**Student:** A CoFeB layer on a tunnel barrier is annealed under a Mo cap. If the cap binds boron more strongly, why should any stay behind?

**Lecturer:** Because at nonzero temperature a finite cap shares the boron with the magnetic layer. Take uniform layers of fixed thicknesses $d_\mathrm{FM}$ and $d_\mathrm{cap}$. All boron starts in the magnetic layer, at concentration $c_0$ per volume. None enters the barrier, leaves the two layers or forms a separate boride. The layers reach equilibrium at the anneal temperature $T$, and cooling freezes the distribution. With $K=c_\mathrm{cap}/c_\mathrm{FM}$, conservation reads $c_0d_\mathrm{FM}=c_\mathrm{FM}(d_\mathrm{FM}+Kd_\mathrm{cap})$, so the fraction left is

$$f=\frac{c_\mathrm{FM}}{c_0}=\frac{1}{1+K\,d_\mathrm{cap}/d_\mathrm{FM}}.\tag{1}$$

**Student:** That is bookkeeping. $K$ could itself depend on the thicknesses and on the amount of boron.

**Lecturer:** Then we compute it. Take a column of cross-section $A$ with three boron sites, two in the magnetic layer and one in the cap. Assume equal site densities, so $d_\mathrm{cap}/d_\mathrm{FM}=1/2$; three is then the smallest number of sites that allows unequal thicknesses. A site holds at most one atom, with energy $0$ in the magnetic layer and $-\varepsilon$ in the cap. Assume a constant $\varepsilon>0$, equal vibrational entropy on all sites and no further interaction. Write

$$w=e^{\varepsilon/k_BT}>1.$$

One atom has three states, with Boltzmann weights $1,1,w$. Hence

$$Z_1=2+w,\qquad f_1=\frac{2}{2+w}=\frac{1}{1+w/2}.$$

The mean concentrations are $c_\mathrm{FM}=2/(Z_1Ad_\mathrm{FM})$ and $c_\mathrm{cap}=w/(Z_1Ad_\mathrm{cap})$. Their ratio is $K=w$, so $f_1$ is exactly Eq. (1).

**Student:** For one thickness ratio, which you picked.

**Lecturer:** Give each layer $n=\rho Ad$ sites, with its own site density $\rho$ and thickness $d$. The same counting gives $f_1=n_\mathrm{FM}/(n_\mathrm{FM}+n_\mathrm{cap}w)$, which is Eq. (1) with

$$K=\frac{\rho_\mathrm{cap}}{\rho_\mathrm{FM}}\,w.$$

No thickness appears in $K$. From here on we keep the site densities equal.

**Student:** But a lone atom never finds a site occupied. Put two on your three sites.

**Lecturer:** One state has both in the magnetic layer, with weight $1$. Two states have one atom in each layer, with weight $w$ apiece. Dividing the mean number in the magnetic layer by two,

$$Z_2=1+2w,\qquad f_2=\frac{2+2w}{2Z_2}=\frac{1+w}{1+2w}.$$

As $w\to\infty$, $f_1$ tends to zero but $f_2$ tends to $1/2$: the cap is full. The occupancy per site is $2w/Z_2$ in the cap and $(1+w)/Z_2$ in the magnetic layer, so

$$K_2=\frac{2w}{1+w}<w.$$

Inserting $K_2$ in Eq. (1) returns $f_2$. Conservation survives, but $K$ now depends on the amount of boron. The dilute premise removes that dependence.

**Student:** How dilute must a film with many sites be?

**Lecturer:** Let $\theta$ be the occupied fraction of a layer's sites. The grand canonical distribution with a common activity $\lambda$ gives $\theta_\mathrm{FM}=\lambda/(1+\lambda)$ and $\theta_\mathrm{cap}=\lambda w/(1+\lambda w)$. Eliminating $\lambda$,

$$K=\frac{w}{1+(w-1)\theta_\mathrm{FM}}=w-(w-1)\theta_\mathrm{cap}.$$

The relative shortfall of $K$ from $w$ is $(1-1/w)\theta_\mathrm{cap}$, so $\theta_\mathrm{cap}\ll1$ suffices.

For an initial filling $\theta_0$, put $\theta_\mathrm{FM}=f\theta_0$, $r=d_\mathrm{cap}/d_\mathrm{FM}$, $a=(w-1)\theta_0$ and $b=1+rw-a$. Equation (1) becomes $af^2+bf-1=0$, with positive root

$$f=\frac{2}{b+\sqrt{b^2+4a}}.\tag{2}$$

As $\theta_0\to0$ this tends to $1/(1+rw)$, the one-atom result.

**Student:** Give me numbers for the Mo cap.

**Lecturer:** Take $d_\mathrm{FM}$ = 2 nm and $d_\mathrm{cap}$ = 1 nm. Assume $\varepsilon$ = 0.15 eV and initial fillings of 0.01 and 0.2. The results belong to this model of the stack and are not measured properties of CoFeB or Mo.

| Quantity | 573 K | 673 K |
|---|---|---|
| Dilute $K=w$ | 20.9 | 13.3 |
| $f_1$: three sites, one atom; Eq. (1) with $K=w$ | 8.75 % | 13.1 % |
| $f_2$: three sites, two atoms | 51.2 % | 51.8 % |
| Eq. (2), $\theta_0$ = 0.01 | 8.89 % | 13.3 % |
| Eq. (2), $\theta_0$ = 0.2 | 12.6 % | 17.8 % |

At both temperatures the film retains more than the dilute value, and the excess grows with the filling. At 573 K the cap's sites end up 1.8 % full for the lower filling and 35 % full for the higher.

The initial filling $\theta_0$ is varied in the plot, which shows Eq. (2) at 573 K and 673 K for fixed $d_\mathrm{FM}$ = 2 nm, $d_\mathrm{cap}$ = 1 nm and $\varepsilon$ = 0.15 eV. At small filling each curve lies close to its dilute value $1/(1+rw)$, and it rises above that value as the cap's sites fill. Beyond $\theta_0=r$ there are more boron atoms than sites in the cap, so some would stay behind however strongly the cap bound them.

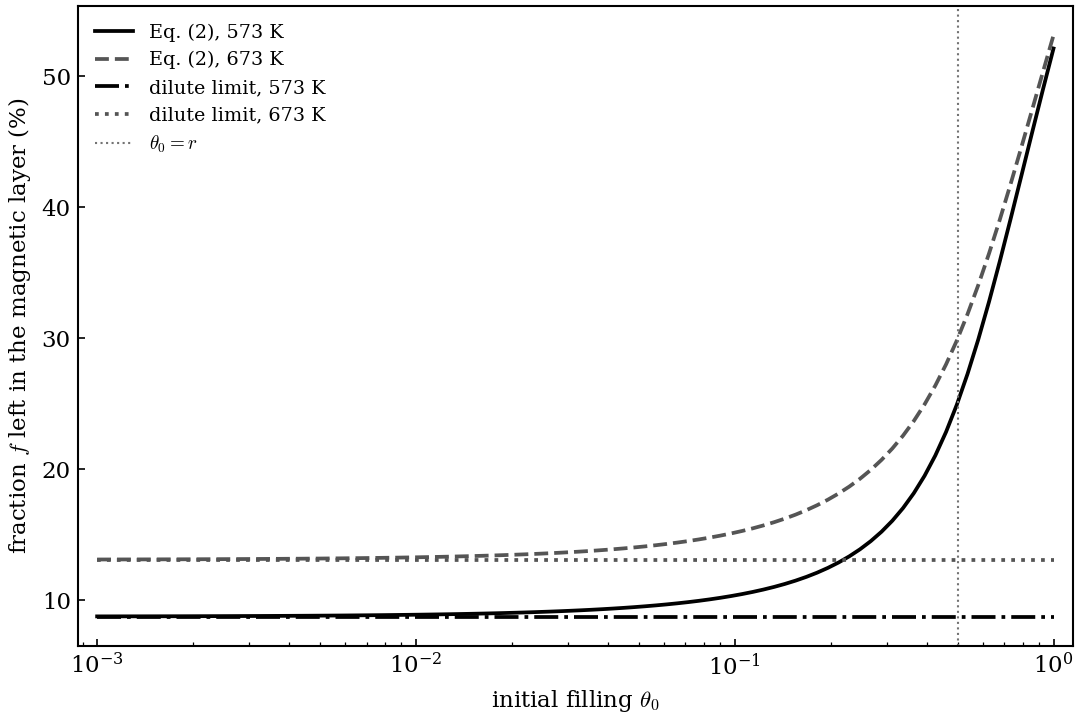

**Student:** Your hotter anneal leaves more boron behind. Shouldn't heat drive it out?

**Lecturer:** Both anneals reach equilibrium by premise, so no diffusion rate enters. Heating lowers $w$, and in the dilute limit

$$\frac{df}{dT}=f(1-f)\,\frac{\varepsilon}{k_BT^2}>0.$$

A thicker cap compensates. Solving Eq. (1) for a target fraction $f_*$ gives

$$d_\mathrm{cap}=\frac{d_\mathrm{FM}}{K}\left(\frac{1}{f_*}-1\right).$$

To leave 5 % of dilute boron, the model needs 1.82 nm of cap at 573 K and 2.86 nm at 673 K.